\section*{Does the optimum gate-oxide permittivity survive a voltage across the oxide?}

\textbf{Question.} I describe the electron offsets of binary oxides on silicon by a trade-off $B=A/k-B_1$: the higher the relative permittivity $k$, the lower the barrier $B$. At fixed equivalent thickness and constant tunnelling mass, I find the least direct tunnelling at $k=A/(2B_1)$. There the barrier is $B_1$, and $k$ is half the value at which the barrier vanishes. My derivation treats the barrier top as flat, but a charged gate puts a voltage across the oxide. Where exactly does the flat top enter, what is the first correction without it, and how large is the correction for a reasonable set of offsets?

\medskip
\textbf{Answer.} The flat top enters where the tunnelling integral is replaced by thickness times $\sqrt{B}$. If the electron potential energy falls by $U$ across the oxide, the first correction is
\begin{equation}
k_*\simeq\frac{A}{2B_1}\left(1-\frac{U}{2B_1}\right),
\label{eq:short}
\end{equation}
so the optimum moves to a lower permittivity and a higher barrier. In the model family below, with 0.1 electron charges per nm$^2$ in the silicon, the optimum falls from 20 to 16.1.

\subsection*{Premises and conventions}

Let $x$ run from the silicon interface ($x=0$) to the gate ($x=t$). The offset $B$ is the oxide conduction-band edge minus the silicon conduction-band edge, both taken at $x=0$. The tunnelling electron has the energy of that silicon edge, and empty gate states are available at this energy. The gate is positive, so the potential energy in the oxide falls towards it, by a total $U\ge 0$.

The equivalent thickness $t_e$ is defined with a reference permittivity $k_s$:
\begin{equation}
t=\frac{k}{k_s}\,t_e .
\label{eq:eot}
\end{equation}
I compare oxides by the WKB factor $e^{-G}$, with a prefactor taken as independent of $k$. The oxide is a single layer without internal charge, it has a parabolic tunnelling mass $m$, and image-force lowering is left out. These premises stay in force throughout; the flat top is the one that I drop.

\subsection*{Where the flat top enters}

With a uniform field the barrier at $x$ is $B-Ux/t$. For $B\ge U$ the electron meets a barrier over the whole thickness, which is the direct-tunnelling regime. Setting $u=x/t$ and using \eqref{eq:eot},
\begin{equation}
G=\frac{2}{\hbar}\int_0^t\!\sqrt{2m\left(B-\frac{Ux}{t}\right)}\,dx
 =C\,k\sqrt m\int_0^1\!\sqrt{B-Uu}\,du,
\qquad C=\frac{2\sqrt2\,t_e}{\hbar k_s}.
\label{eq:G}
\end{equation}
Your derivation sets $U=0$ here. The integral then collapses to $\sqrt B$, and
\begin{equation}
G_{\rm flat}=C\,k\sqrt{mB}.
\label{eq:flat}
\end{equation}
Least tunnelling means largest $G$. Setting the logarithmic derivative of \eqref{eq:flat} to zero gives
\begin{equation}
\frac{d\ln(mB)}{d\ln k}=-2 .
\label{eq:minus2}
\end{equation}
For constant $m$ and your trade-off, $k^2B=Ak-B_1k^2$. This is a downward parabola in $k$ with its maximum at
\begin{equation}
k_0=\frac{A}{2B_1},\qquad B(k_0)=B_1 .
\label{eq:k0}
\end{equation}
The barrier vanishes at $A/B_1=2k_0$, so your result follows from the flat top.

\subsection*{The drop $U$ is the same for every candidate oxide}

To compare oxides with $U\neq0$, one must know how $U$ depends on $k$. Let the silicon carry $N$ net electron charges per unit area. Gauss's law gives a field of magnitude $qN/(\varepsilon_0k)$ in the oxide, where $q$ is the elementary charge. Multiplying by $qt$ and inserting \eqref{eq:eot},
\begin{equation}
U=\frac{q^2N}{\varepsilon_0k}\,\frac{k\,t_e}{k_s}=\frac{q^2Nt_e}{\varepsilon_0k_s}.
\label{eq:U}
\end{equation}
The permittivity cancels. A high-$k$ film has a weaker field but is thicker in the same proportion. At fixed $N$ and $t_e$, all candidates therefore lose the same energy $U$ from barriers of different height. The relative loss $U/B$ is largest where $B$ is smallest, which is at high $k$. This fixes the direction of the correction.

\subsection*{The first correction}

Expanding the integrand of \eqref{eq:G} to first order in $U$ and integrating over $u$ gives
\begin{equation}
\int_0^1\!\sqrt{B-Uu}\,du=\sqrt B\left(1-\frac{U}{4B}+\dots\right).
\label{eq:expand}
\end{equation}
Hence, up to a constant, and with $m$ still allowed to vary with $k$,
\begin{equation}
\ln G=\tfrac12\ln\!\left(k^2mB\right)-\frac{U}{4B}+\dots
\label{eq:lnG}
\end{equation}
Differentiating with respect to $\ln k$ and setting the result to zero replaces \eqref{eq:minus2} by
\begin{equation}
\frac{d\ln(mB)}{d\ln k}=-2-\frac{U}{2B}\,\frac{d\ln B}{d\ln k}.
\label{eq:newcond}
\end{equation}
Where the barrier falls with $k$, the last term is positive. The condition is then met at a slope less steep than $-2$.

The shift of the optimum follows by linearising about the flat-top solution. Write $L=\ln(k^2mB)$. At the old optimum $dL/d\ln k=0$, and I assume that $d^2L/(d\ln k)^2<0$ there, so that it is a proper maximum. Then
\begin{equation}
\delta\ln k=-\frac{U}{2B}\;
\frac{d\ln B/d\ln k}{d^2L/(d\ln k)^2},
\label{eq:shift}
\end{equation}
with the right-hand side evaluated at the old optimum. For a falling barrier the two derivatives are both negative, so $\delta\ln k<0$. The direction of the shift thus needs neither the hyperbolic trade-off nor a constant mass.

For constant mass and $B=A/k-B_1$,
\begin{equation}
\frac{d\ln B}{d\ln k}=-\frac{A/k}{B}=-1-\frac{B_1}{B},
\qquad
\frac{d^2L}{(d\ln k)^2}=\frac{B_1}{B}\,\frac{d\ln B}{d\ln k}.
\label{eq:derivs}
\end{equation}
At $B=B_1$ both equal $-2$. Equation \eqref{eq:shift} then gives $\delta\ln k=-U/(2B_1)$, which is the correction in \eqref{eq:short}. The barrier at the optimum changes by $-2B_1\,\delta\ln k=U$, so
\begin{equation}
B(k_*)\simeq B_1+U .
\label{eq:Bshift}
\end{equation}
To first order, the best oxide has at its gate end, where the barrier is $B-U$, the height $B_1$ that the flat-top rule assigns to the whole film.

\subsection*{Checking it against the full trapezoid}

For this trade-off the optimum can be found without expanding in $U$. The integral in \eqref{eq:G} is
\begin{equation}
\int_0^1\!\sqrt{B-Uu}\,du=\frac{2}{3U}\left[B^{3/2}-(B-U)^{3/2}\right].
\label{eq:trap}
\end{equation}
Since $k\,dB/dk=-(B+B_1)$, the condition $dG/dk=0$ reads
\begin{equation}
\tfrac23\left[B^{3/2}-(B-U)^{3/2}\right]=(B+B_1)\left[B^{1/2}-(B-U)^{1/2}\right].
\label{eq:stat}
\end{equation}
Dividing by the bracket on the right and collecting terms leaves
\begin{equation}
2\sqrt{B(B-U)}=3B_1+2U-B .
\label{eq:root}
\end{equation}
Squaring gives $3B^2+6B_1B=(3B_1+2U)^2$. Adding $3B_1^2$ to both sides completes the square:
\begin{equation}
(B+B_1)^2=4\left(B_1^2+B_1U+\tfrac13U^2\right).
\label{eq:square}
\end{equation}
The positive root satisfies $U\le B\le 3B_1+2U$, so it also solves \eqref{eq:root} before squaring. Because $B+B_1=A/k$,
\begin{equation}
k_*=\frac{A}{2\sqrt{B_1^2+B_1U+U^2/3}} .
\label{eq:closed}
\end{equation}
With $v=U/B_1$ the expansion is
\begin{equation}
\frac{k_*}{k_0}=1-\frac v2+\frac{5v^2}{24}+\dots,
\label{eq:series}
\end{equation}
and its linear term confirms \eqref{eq:short}.

Two points show that this stationary point is the maximum of $G$. First, for each $u$ the integrand times $k$ is
\begin{equation}
k\sqrt{B-Uu}=\sqrt{Ak-(B_1+Uu)k^2},
\label{eq:slice}
\end{equation}
the square root of a concave quadratic. It is strictly concave where it is positive, so $G$ is concave throughout the direct-tunnelling regime. Second, for $0<B<U$ the electron leaves the barrier inside the oxide, and $G\propto kB^{3/2}/U$. Its logarithmic slope in $k$ is $-(B+3B_1)/(2B)$, which is negative. No better optimum lies beyond the direct regime.

Equation \eqref{eq:slice} also explains the form of \eqref{eq:closed}. A slice of the film at $u$ alone would prefer $k=A/[2(B_1+Uu)]$. The square root in \eqref{eq:closed} is the root-mean-square of $B_1+Uu$ over the film. The optimum is thus a compromise between the silicon end, which prefers $k_0$, and the gate end, which prefers $A/[2(B_1+U)]$.

\subsection*{How large is it for offsets on silicon?}

I use a model family of binary oxides on silicon, with assumed trade-off parameters $A=40$ eV and $B_1=1$ eV, an assumed mass of 0.2 free-electron masses and an assumed reference permittivity $k_s=3.9$. The numbers below belong to this family and are not offsets of particular compounds. The equivalent thickness is 1 nm. The flat-top optimum is $k_0=20$, with a barrier of 1 eV and an exponent $G_0=23.5$.

The table gives $U$ from \eqref{eq:U}, the first-order optimum from \eqref{eq:short}, and the trapezoid optimum from \eqref{eq:closed} with its barrier. The last column is the factor by which $e^{-G}$ at $k_0$ exceeds $e^{-G}$ at $k_*$, both evaluated with the voltage present.

\begin{center}
\begin{tabular}{cccccc}
\hline
$N$ (nm$^{-2}$) & $U$ (eV) & $k_*$, first order & $k_*$, trapezoid & $B(k_*)$ (eV) & leakage factor\\
\hline
0.02 & 0.0928 & 19.1 & 19.1 & 1.09 & 1.03\\
0.05 & 0.232 & 17.7 & 17.9 & 1.24 & 1.17\\
0.1 & 0.464 & 15.4 & 16.1 & 1.48 & 1.87\\
\hline
\end{tabular}
\end{center}

In the last row the optimum permittivity falls by 19.3\,\%, against 23.2\,\% from the first-order formula. The first-order term overshoots because the next term in \eqref{eq:series} is positive. By \eqref{eq:eot} the best film is also thinner: 4.14 nm instead of 5.13 nm. With the voltage present, the higher barrier more than pays for the lost thickness.

The maximum of $G$ becomes lower and moves to a smaller permittivity when there is a voltage across the oxide, from $k_0=20$ for the flat top to $k_*=16.1$ for the trapezoid at $N=0.1$ nm$^{-2}$. The curves show the exponent $G$ against $k$ for the model family, with $t_e=1$ nm, $k_s=3.9$, $A=40$ eV, $B_1=1$ eV and a mass of 0.2 free-electron masses held fixed.

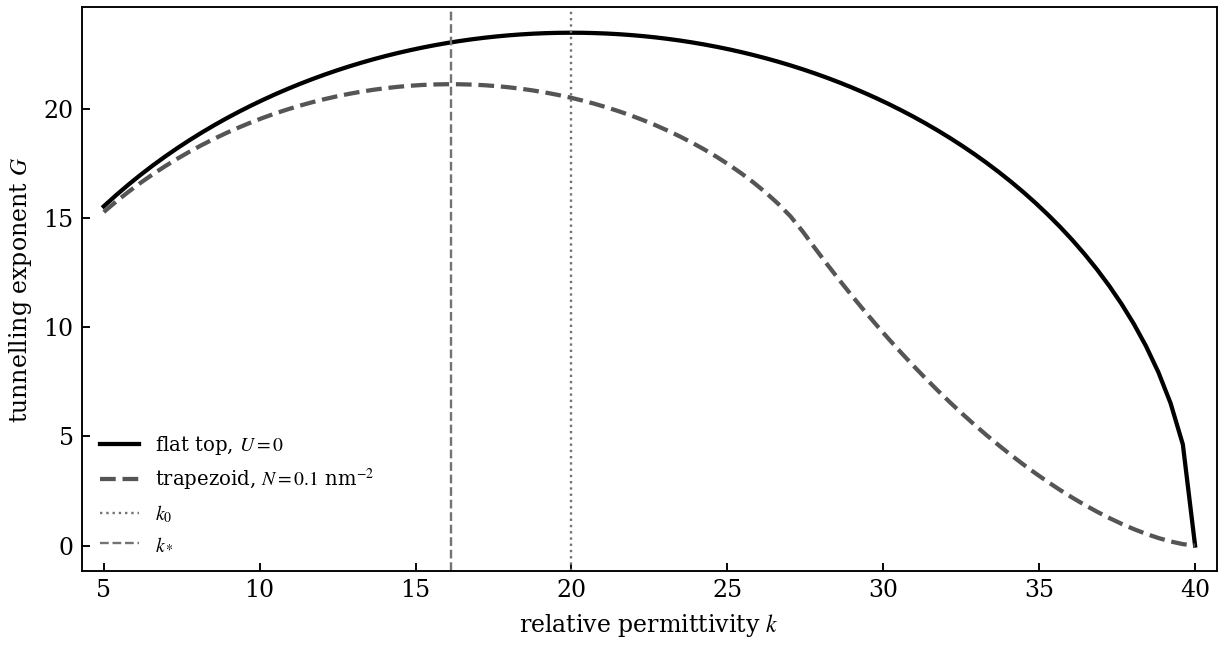

\subsection*{What the shift is worth in leakage}

The voltage lowers $G$ even if the oxide is re-optimised. By \eqref{eq:expand} the loss at fixed $k_0$ is $G_0v/4$ to first order. Moving the optimum does not change this first-order loss, because $G_{\rm flat}$ is stationary at $k_0$. The recovery is of second order. For constant mass,
\begin{equation}
\left.\frac{d^2}{dk^2}\sqrt{Ak-B_1k^2}\right|_{k_0}=-\frac{2B_1^{3/2}}{A}.
\label{eq:curv}
\end{equation}
Half the magnitude of this curvature times $(k_0v/2)^2$, divided by the peak value $A/(2\sqrt{B_1})$, gives
\begin{equation}
G(k_*)-G(k_0)\simeq\frac{v^2}{8}\,G_0 .
\label{eq:gain}
\end{equation}
To leading order, re-optimising therefore recovers a fraction $v/2$ of what the voltage took from the exponent. In the last row of the table $G$ at $k_0$ drops from 23.5 to 20.5, and moving to $k_*$ brings it back to 21.1. The recovered part is a small share of $G_0$, but it sits in an exponential and multiplies the leakage by the factor in the table.

\subsection*{When may you keep the flat-top rule?}

Choose a tolerance $\delta$ for the relative fall of the optimum, $k_*=(1-\delta)k_0$. Solving \eqref{eq:closed} for $v$ gives
\begin{equation}
v_\delta=\frac32\left[\sqrt{1+\frac43\left(\frac{1}{(1-\delta)^2}-1\right)}-1\right],
\label{eq:tol}
\end{equation}
which reduces to $2\delta$ for small $\delta$. By \eqref{eq:U} the corresponding charge density is
\begin{equation}
N_\delta=\frac{\varepsilon_0k_sB_1}{q^2t_e}\,v_\delta .
\label{eq:Ntol}
\end{equation}
For $\delta=10\,\%$ the model family allows $U=0.219$ eV, or $N_\delta=0.0471$ nm$^{-2}$. Below that charge the flat-top rule places the optimum within your tolerance; above it, use \eqref{eq:closed}.

Two scaling consequences follow.
\begin{itemize}
\item At fixed charge, $U$ is proportional to $t_e$. Reducing the equivalent thickness therefore moves $k_*$ back towards $k_0$. The middle row of the table also gives the optimum for the last row's charge at half the equivalent thickness, since $Nt_e$ is the same.
\item At fixed oxide voltage, $U$ is fixed and $k_*$ does not depend on $t_e$. Thinning the stack then leaves the shift as it is.
\end{itemize}
In both cases a constant mass drops out of $k_*$. It sets the size of $G$, and with it the leakage penalty for choosing the wrong permittivity, but not the position of the optimum.